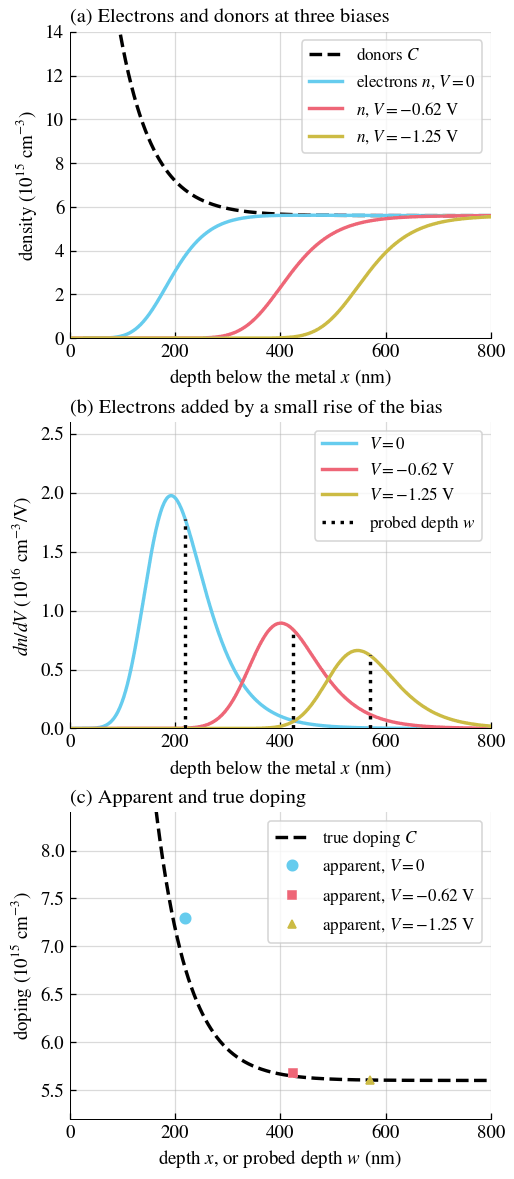

A metal touches a semiconductor whose donors are most crowded near the surface. The curves come from a computer model of this contact, using a made-up semiconductor. Electrons have been driven away from the metal, and a more negative bias $V$ drives them further back.

Now raise the bias by one millivolt, starting once from $V=0$ and once from $V=-1.25$ V. Each time some electrons return, and panel (b) shows where they settle. The area under a curve counts the returning electrons per square centimetre of contact, per volt. The dotted line marks their mean depth $w$.

**How many times more electrons return at $V=0$ than at $V=-1.25$ V?**

- **A.** 1.0 times
- **B.** 2.6 times
- **C.** 3.0 times
- **D.** 6.8 times

**Answer: B.**

Every returning electron is matched by one positive charge on the metal surface, at $x=0$. Picture a thin slice of the hump as one plate of a capacitor and the metal as the other. The further apart the plates, the more voltage each electron accounts for. Adding up all the slices, only the mean depth matters:

$$\Delta V=\frac{q\,\Delta N\,w}{\varepsilon}$$

Here $\Delta N$ is the number of returning electrons per area, $q$ the elementary charge and $\varepsilon$ the permittivity of the semiconductor. With the same $\Delta V$ both times, $\Delta N$ is proportional to $1/w$. So read the depths of the blue curve's and the yellow curve's dotted lines, and divide the larger by the smaller.

**Why the others fail**

- **A** assumes that equal voltage steps always move equal charge. That holds for a capacitor with fixed plates, but here the far "plate" moves, and the areas under the two humps plainly differ.
- **C** is the ratio of the peak heights. Height gives the density at one depth, not the total. Compare the widths at half height: the yellow hump is wider by about a seventh, which makes up for part of its lower peak and brings the ratio down to about 2.6, in agreement with B.
- **D** is the square of the depth ratio. A square does appear in the *total* voltage across an emptied layer of uniform doping, because a deeper layer has both more charge and more distance. In a small step, the charge being counted is only what was added, so the distance enters once.

This is how an electrical measurement can find a depth inside a solid: the capacitance per area is $q\,\Delta N/\Delta V=\varepsilon/w$, so measuring it gives the position of the dotted line.

Timing: the run behind this took 0.099 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
